# The last pinholes in a barrier grown from random nuclei

## Model and conventions

A barrier that starts from separate nuclei is described here by three premises.

1. **Nucleation.** All nuclei appear at the same instant, and none forms later. Their positions are a Poisson process of uniform density $N$ per unit area. The counts in separate regions are therefore independent, and a region of area $A$ holds $k$ nuclei with probability $(NA)^k e^{-NA}/k!$.
2. **Growth.** Each nucleus covers a disc of radius $r$, the same for all nuclei. The discs overlap without moving or changing shape. The film covers the union of the discs.
3. **Surface.** The surface is a flat rectangle of area $S$ with opposite edges joined, so that all points are equivalent. Both sides of the rectangle are longer than $4r$.

The progress of growth is measured by the dimensionless variable

$$x=\pi N r^2 ,$$

which is the summed area of the discs per unit area of surface, with overlaps counted repeatedly.

A **hole**, or pinhole, is a connected uncovered region enclosed by an outer boundary loop. An **island** is a connected covered region enclosed by an outer boundary loop. Their mean numbers per unit area are $n_h$ and $n_i$. A point on the rim of a disc is **exposed** if it lies inside no other disc. A **corner** is an exposed point at which two rims cross. Tangent rims and three rims through one point have probability zero and are left out of the counts.

Two theorems are used.

- **The Slivnyak–Mecke theorem.** When nuclei of a Poisson process are known to sit at given points, the remaining nuclei form a Poisson process of the same density.
- **The turning-tangent theorem.** Along a closed, piecewise smooth curve that does not cross itself and encloses a region, the tangent turns through a total of $+2\pi$ for an anticlockwise circuit and $-2\pi$ for a clockwise one. The jumps at corners are included, and left turns count as positive. If such a curve winds around the joined rectangle instead of enclosing a region, its total turning is zero.

## Problem 1. The uncovered fraction

Find the mean fraction $u$ of the surface that is uncovered. Does this fraction determine the number of holes per unit area?

### Solution

A point is uncovered when no nucleus lies within a distance $r$ of it. The region that must be empty has area $\pi r^2$. The Poisson probability with $k=0$ gives

$$u=e^{-\pi N r^2}=e^{-x}. \tag{1}$$

Every point has this same probability, so $u$ is also the mean uncovered fraction of the area.

Now shrink the whole pattern by a factor $\lambda$ in both directions. The radius becomes $r/\lambda$ and the density becomes $\lambda^2N$, which leaves $x$ and $u$ unchanged. The same holes now occupy a smaller area, and their density has grown by the factor $\lambda^2$. Coverage alone therefore does not determine the density of holes. A count of holes needs further information, which the next problems take from the boundary of the film.

## Problem 2. Edges and corners

The boundary of the film consists of circular arcs that meet at corners. Find (a) the length $\ell$ of exposed rim per unit area and (b) the number $\nu$ of corners per unit area.

### Solution

**(a)** The discs have a total rim length of $2\pi rN$ per unit area. A point on the rim of one disc is exposed if no other nucleus lies within $r$ of it. By the Slivnyak–Mecke theorem the other nuclei are a Poisson process of density $N$, so this happens with probability $e^{-x}$. Hence

$$\ell=2\pi rN\,e^{-x}. \tag{2}$$

**(b)** Two rims cross when the separation $s$ of their nuclei is less than $2r$. One nucleus has on average $2\pi Ns\,ds$ neighbours at separations between $s$ and $s+ds$. Multiplying by $N$ counts each pair twice, so the density of such pairs is $\pi N^2s\,ds$.

Each pair has two crossing points. A crossing point is a corner if no third nucleus lies within $r$ of it, which again has probability $e^{-x}$, whatever the value of $s$. The density of corners made by pairs in this range of separation is

$$d\nu=2\pi N^2e^{-x}\,s\,ds. \tag{3}$$

Integration from $s=0$ to $s=2r$ gives

$$\nu=4\pi N^2r^2e^{-x}=4Nx\,e^{-x}. \tag{4}$$

The factor $x$ arises because the number of neighbours whose rims cross a given rim grows in proportion to $Nr^2$.

## Problem 3. How much the boundary turns

Walk along every boundary curve with the uncovered surface on the left. Find the mean turning of the tangent per unit area, (a) along the arcs and (b) at the corners.

### Solution

**(a)** With the uncovered surface on the left, the disc being followed lies on the right. Each arc is therefore travelled clockwise about its nucleus, and the tangent turns through $-1/r$ per unit length. With Eq. (2), the turning along arcs per unit area is

$$T_a=-\frac{\ell}{r}=-2\pi N e^{-x}. \tag{5}$$

**(b)** A corner and its two nuclei form an isosceles triangle with sides $r$, $r$ and $s$. Let $\theta$ be the angle of this triangle at the corner, so that

$$s=2r\sin\frac{\theta}{2},\qquad 0<\theta<\pi .$$

The two radii are the normals of the two rims. On passing from one rim to the other, the normal turns through $\theta$, and so does the tangent. Close to the corner the uncovered surface lies outside both discs and forms a wedge of opening angle $\pi-\theta$. This wedge is convex and lies on the left, so the turn is a left turn, $+\theta$.

To change the variable in Eq. (3) from $s$ to $\theta$, write

$$s\,ds=2r\sin\frac{\theta}{2}\cdot r\cos\frac{\theta}{2}\,d\theta=r^2\sin\theta\,d\theta .$$

The density of corners with a turn between $\theta$ and $\theta+d\theta$ is then

$$d\nu=2Nx\,e^{-x}\sin\theta\,d\theta .$$

Weighting each corner with its turn gives the turning at corners per unit area:

$$T_c=2Nx\,e^{-x}\int_0^{\pi}\theta\sin\theta\,d\theta=2\pi Nx\,e^{-x}. \tag{6}$$

Division by Eq. (4) shows that the mean turn at a corner is $\pi/2$.

## Problem 4. From turning to counting

(a) Find the total turning around an island of two overlapping discs. (b) Find it around the hole between three discs whose nuclei form an equilateral triangle of side $s$, with $\sqrt3\,r<s<2r$. (c) Find $n_h-n_i$ for the random film.

### Solution

**(a)** The isosceles triangle of Problem 3 has base angles $(\pi-\theta)/2$. Each disc therefore loses an arc of angle $\pi-\theta$ inside its partner and keeps an exposed arc of angle $\pi+\theta$. Two corners and two arcs give

$$2\theta-2(\pi+\theta)=-2\pi .$$

**(b)** The condition $s<2r$ makes neighbouring discs overlap, and $s>\sqrt3\,r$ leaves the centre of the triangle uncovered. At each nucleus the triangle has an angle $\pi/3$. Removing one base angle on each side leaves an exposed arc of angle

$$\frac{\pi}{3}-(\pi-\theta)=\theta-\frac{2\pi}{3}.$$

Three corners and three arcs give

$$3\theta-3\left(\theta-\frac{2\pi}{3}\right)=+2\pi .$$

**(c)** The turning-tangent theorem extends these two results to any shape. The outer boundary of a hole has the uncovered surface on its inside, is travelled anticlockwise and contributes $+2\pi$. The outer boundary of an island has the film on its inside, is travelled clockwise and contributes $-2\pi$. This includes an island that lies within a hole. Curves that wind around the joined rectangle contribute zero.

Every boundary curve is of one of these three kinds, so the total turning per unit area is $2\pi(n_h-n_i)$. The same total is $T_c+T_a$. Equations (5) and (6) give

$$n_h-n_i=N(x-1)e^{-x}. \tag{7}$$

Equation (7) holds at every stage of growth under the three premises. As $x\to0$ it tends to $-N$, which corresponds to one island per nucleus and no holes. At $x=1$ holes and islands are equally numerous on average.

## Problem 5. Removing the islands from the count

Find an upper bound on $n_i$. Use it to obtain the late-stage density of holes together with a bound on its error.

### Solution

Choose a direction in the surface and call it downward. With probability one, each island has a single lowest nucleus, so islands can be counted by counting these nuclei.

Two nuclei less than $2r$ apart have overlapping discs and belong to the same covered region. The lowest nucleus of an island can therefore have no other nucleus in the half-disc of radius $2r$ below it. That half-disc has area

$$\tfrac12\pi(2r)^2=2\pi r^2 ,$$

and it is empty with probability $e^{-2x}$. An empty half-disc is a necessary condition for being the lowest nucleus of an island, so

$$0\le n_i\le Ne^{-2x}.$$

Inserting both limits into Eq. (7) brackets the density of holes:

$$N(x-1)e^{-x}\le n_h\le N(x-1)e^{-x}+Ne^{-2x}. \tag{8}$$

For $x>1$ the ratio of the last term to the lower limit is

$$\varepsilon=\frac{e^{-x}}{x-1}. \tag{9}$$

The **late stage** is defined as the range in which $\varepsilon\ll1$. There the density of holes is

$$\boxed{\,n_h\simeq N(x-1)e^{-x}\,} \tag{10}$$

and the true mean of the model exceeds this value by a fraction of at most $\varepsilon$.

| $x$ | Uncovered fraction $e^{-x}$ | Holes per nucleus, Eq. (10) | Error bound $\varepsilon$ |
|---|---|---|---|
| 3 | 0.0498 | 0.0996 | 0.025 |
| 5 | 0.00674 | 0.0270 | 0.0017 |
| 10 | 4.54 × 10⁻⁵ | 4.09 × 10⁻⁴ | 5.0 × 10⁻⁶ |
| 20 | 2.06 × 10⁻⁹ | 3.92 × 10⁻⁸ | 1.1 × 10⁻¹⁰ |

The derivative of $(x-1)e^{-x}$ is $(2-x)e^{-x}$. The count in Eq. (10) thus falls steadily with further growth once $x>2$.

## Problem 6. The size of the last holes

Find the uncovered area per hole and the number of corners per hole in the late stage. Then find how many holes remain when the mean uncovered area of the whole surface has fallen to $1/N$, the area per nucleus.

### Solution

Dividing Eq. (1) by Eq. (10) gives the uncovered area per hole:

$$a=\frac{u}{n_h}\simeq\frac{1}{N(x-1)}. \tag{11}$$

Dividing Eq. (4) by Eq. (10) gives $4x/(x-1)$ corners per hole, which tends to four at large $x$. The uncovered fraction falls exponentially with $x$, while the area per hole falls as $1/(x-1)$. The exponential gain in coverage therefore comes from the disappearance of holes.

The mean uncovered area of the surface is $Se^{-x}$. It equals $1/N$ at $x=\ln(NS)$. By Eq. (11) this area is shared among

$$\frac{1/N}{a}=\ln(NS)-1$$

holes. For large $NS$, growth has to continue beyond $x=\ln(NS)$ to bring the mean count down to one.

## Problem 7. The closure condition

Let $M$ be the late-stage mean number of holes in the area $S$. (a) Find the value of $x$ that gives a chosen $M$, and its form for large $NS/M$. (b) Relate $M$ to the probability that the area contains a hole.

### Solution

**(a)** From Eq. (10),

$$M=NS(x-1)e^{-x}. \tag{12}$$

Define $L=\ln(NS/M)$ and take logarithms:

$$x-\ln(x-1)=L. \tag{13}$$

The left side equals 2 at $x=2$. Beyond that point it rises without limit, with slope $(x-2)/(x-1)$. For $L>2$ there is thus a single root with $x>2$. It can be found by repeating the step $x\leftarrow L+\ln(x-1)$ from a start above 2, which converges because the slope of this map, $1/(x-1)$, is less than one there.

For the large-$L$ form, take $L>e$ and write the root as

$$x=L+\ln L+\delta .$$

At the trial value $L+\ln L$, the left side of Eq. (13) minus $L$ is $\ln L-\ln(L+\ln L-1)$. This is negative because $\ln L>1$. The root lies above the trial value, so $\delta>0$.

Substituting the root into Eq. (13) and using $\ln(1+z)<z$ for $z>0$ gives

$$\delta=\ln\left(1+\frac{\ln L-1+\delta}{L}\right)<\frac{\ln L-1+\delta}{L}.$$

Solving this inequality for $\delta$ yields

$$0<\delta<\frac{\ln L-1}{L-1}. \tag{14}$$

The upper limit tends to zero as $L$ grows. Setting $M=1$, the mean count falls below one hole when $x$ passes

$$\boxed{\,x_1\simeq\ln(NS)+\ln\ln(NS)\,} \tag{15}$$

with the error bounded by Eq. (14). The first term reduces the uncovered area to $1/N$. The second term removes the factor of about $\ln(NS)$ found in Problem 6. For any chosen $M$, the radius that belongs to the root of Eq. (13) is

$$r=\sqrt{\frac{x}{\pi N}}. \tag{16}$$

The radius $r_1$ for $M=1$ is called the **closure radius** below.

**(b)** Let $K$ be the number of holes in one particular film. It is a non-negative whole number, so its mean is at least the probability that $K\ge1$. With the upper limit in Eq. (8),

$$P(K\ge1)\le\langle K\rangle\le M(1+\varepsilon). \tag{17}$$

At $M=1$ this bound places no restriction on the probability. To guarantee a small probability $p$ of finding a hole, choose $M(1+\varepsilon)\le p$. The argument does not require the holes to be independent of each other.

## Problem 8. Radius and density as process variables

(a) Find the logarithmic sensitivities of $M$ to $r$ and to $N$. (b) Find the density of nuclei that gives a chosen $M$ when the radius is limited to $r_b$.

### Solution

**(a)** At fixed $N$, Eq. (12) gives $d\ln M/dx=1/(x-1)-1$. Since $x\propto r^2$, we have $dx/d\ln r=2x$, and

$$\left(\frac{\partial\ln M}{\partial\ln r}\right)_N=-\frac{2x(x-2)}{x-1}. \tag{18}$$

At fixed $r$, the density enters both through $x$ and through the prefactor. Substituting $N=x/(\pi r^2)$ into Eq. (12) gives

$$M=\frac{S}{\pi r^2}\,x(x-1)e^{-x}. \tag{19}$$

Since $x\propto N$,

$$\left(\frac{\partial\ln M}{\partial\ln N}\right)_r=1+\frac{x}{x-1}-x. \tag{20}$$

For large $x$ the leading terms of the two sensitivities are $-2x$ and $-x$. A small fractional change in either variable is amplified by these factors in the hole count.

**(b)** Put $r=r_b$ in Eq. (19) and solve for $x$. The derivative of $x(x-1)e^{-x}$ is $-(x^2-3x+1)e^{-x}$, which is negative for $x\ge3$, so there is at most one root in that range. With this root $x_b$, the required density is

$$N_b=\frac{x_b}{\pi r_b^2}. \tag{21}$$

## Problem 9. A TaN barrier in one via

A TaN barrier is grown by atomic layer deposition (ALD) on the liner of a via of diameter $D$ = 5 µm and depth $H$ = 50 µm. The density of nuclei is $N$ = 10¹² cm⁻².

Treat the via as a flat-bottomed cylinder and the film by the disc model, with distances measured along the surface. Take $N$ and $r$ to be the same everywhere, let the film continue across the mouth and the bottom edge, and apply the flat-surface density of Eq. (10) to the whole wall and floor. Let each nucleus grow as a hemisphere, so that $r$ is also the film thickness above a nucleus. The radius starts from zero and advances by an assumed $g$ = 0.05 nm per cycle. All results are those of this model film.

(a) Find the closure radius and the corresponding number of cycles. (b) Check the late-stage condition and find the uncovered area per hole. (c) Compare the result with a process stopped at a covered fraction of 0.999.

### Solution

**(a)** The wall unrolls into a rectangle without stretching. Wall and floor together have the area

$$S=\pi DH+\frac{\pi D^2}{4},$$

which is 805.0 µm². The mean number of nuclei in the via is $NS$ = 8.05 × 10⁶.

The two terms of Eq. (15) are $\ln(NS)$ = 15.90 and $\ln\ln(NS)$ = 2.77, and the estimate of $x_1$ is 18.67. The root of Eq. (13) is $x_1$ = 18.78. The difference, $\delta$ = 0.112, lies below the limit of 0.119 set by Eq. (14).

Equation (16) gives the closure radius $r_1$ = 24.4 nm, reached after $r_1/g$, or about 489, cycles. This radius is 2.44 times the characteristic spacing $N^{-1/2}$ = 10 nm of the nuclei. The two-term estimate gives 24.38 nm against 24.45 nm from the root.

**(b)** At $x_1$, Eq. (9) gives $\varepsilon$ = 3.9 × 10⁻¹⁰, so the islands change the mean hole count by less than one part in a million. The length $4r_1$ is 97.8 nm, less than both the circumference and the depth of the via, as the third premise requires of the unrolled wall.

The uncovered fraction at closure is 7.0 × 10⁻⁹. By Eq. (11), the uncovered area per hole is 5.62 nm², the area of a circle of diameter 2.68 nm.

**(c)** Equation (1) converts the covered fraction into $x=-\ln u$ = 6.91. Equations (12) and (16) then give the first row of the table. The other rows follow from the same two equations.

| Stopping point | $x$ | $r$ (nm) | Cycles, $r/g$ | Mean holes in the via |
|---|---|---|---|---|
| Covered fraction 0.999 | 6.91 | 14.83 | 297 | 4.76 × 10⁴ |
| $x=\ln(NS)$ | 15.90 | 22.50 | 450 | 14.9 |
| Two-term estimate, Eq. (15) | 18.67 | 24.38 | 488 | 1.11 |
| Root of Eq. (13) | 18.78 | 24.45 | 489 | 1 |

The process stopped on coverage leaves 4.76 × 10⁴ holes in the via on average. Bringing that count down to one takes 1.65 times as many cycles.

The mean number of holes in the via, $M$, is plotted against the radius at $N$ = 10¹² cm⁻²; it falls ever more steeply on the logarithmic scale, from 4.76 × 10⁴ at a covered fraction of 0.999 to one at $r_1$ = 24.4 nm. The lower curve, $NSe^{-x}$, is the count that would result if each hole had the area $1/N$, and it reaches one already at 22.5 nm. The holes are smaller than this on average and so more numerous, by the factor $x-1$ that gives rise to the second term of Eq. (15).

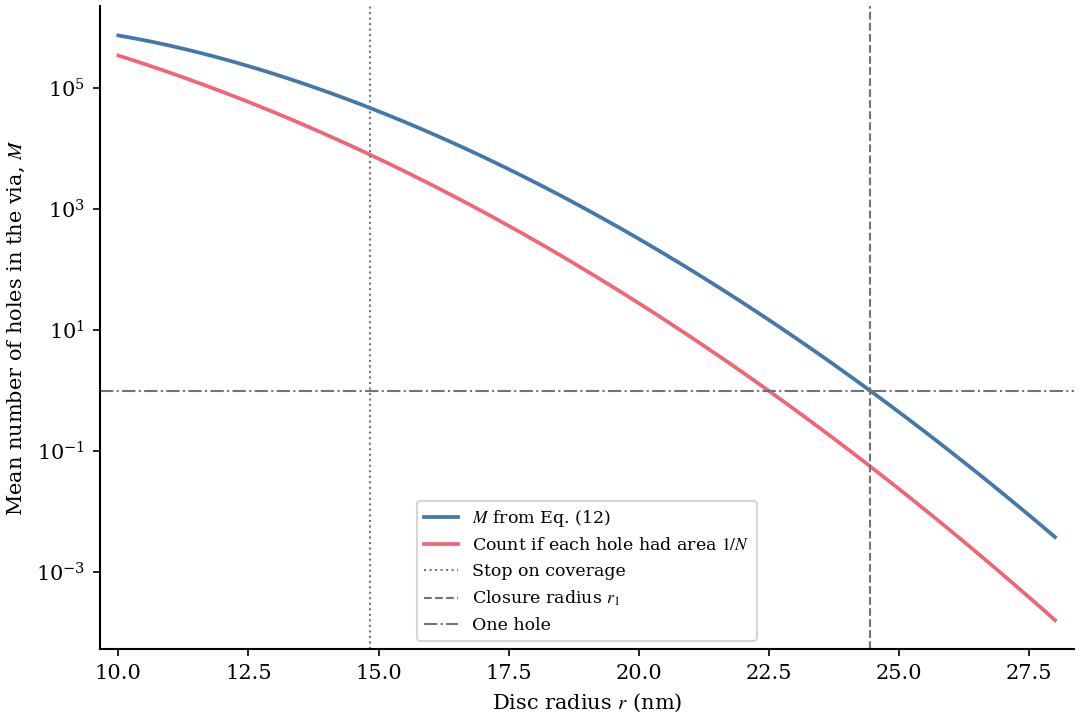

## Problem 10. Margins for the same via

Keep the via and the model film of Problem 9.

(a) Deposition stops at $r_1$, but the density of nuclei is 0.9 times its nominal value. How many holes remain?

(b) A die holds $Q$ = 10000 such vias at the nominal density. Find a radius that limits the probability of any hole in any of them to $p$ = 0.01.

(c) The barrier thickness is limited to $r_b$ = 5 nm. What density of nuclei leaves one hole per via on average?

### Solution

**(a)** At $x_1$, the sensitivity to radius from Eq. (18) is −35.4, and the sensitivity to density from Eq. (20) is −16.7. For the finite change asked for, use Eq. (19). At fixed radius, $x$ falls in proportion to $N$, to 16.90. The mean count rises from one hole to 5.26.

**(b)** Mean counts add, so the die holds $QM$ holes on average. The argument behind Eq. (17) bounds the probability of any hole by $QM(1+\varepsilon)$. Choose $M=p/Q$, which is 1.00 × 10⁻⁶ per via.

Then $L$ = 29.72, and the root of Eq. (13) is $x$ = 33.19. Here $\varepsilon$ = 1.2 × 10⁻¹⁶, so the bound equals $p$ to within that fraction. Equation (16) gives $r$ = 32.5 nm, or about 650 cycles. The target count enters through a logarithm under a square root, so lowering it by a factor of 1.00 × 10⁶ raises the radius by a factor of 1.33.

**(c)** At the nominal density, the radius $r_b$ corresponds to $x$ = 0.785. A fraction 0.456 of the liner is still uncovered, and since $x<1$, Eq. (7) shows that islands outnumber holes on average.

Solving Eq. (19) with $r=r_b$ and $M=1$ gives $x_b$ = 22.31. Equation (21) then gives $N_b$ = 2.84 × 10¹³ cm⁻², which is 28.4 times the nominal density.

For the model TaN film in the 5 µm × 50 µm via, a mean of one remaining pinhole thus requires 24.4 nm of growth at 10¹² nuclei per cm², or 2.84 × 10¹³ nuclei per cm² if growth has to stop at 5 nm.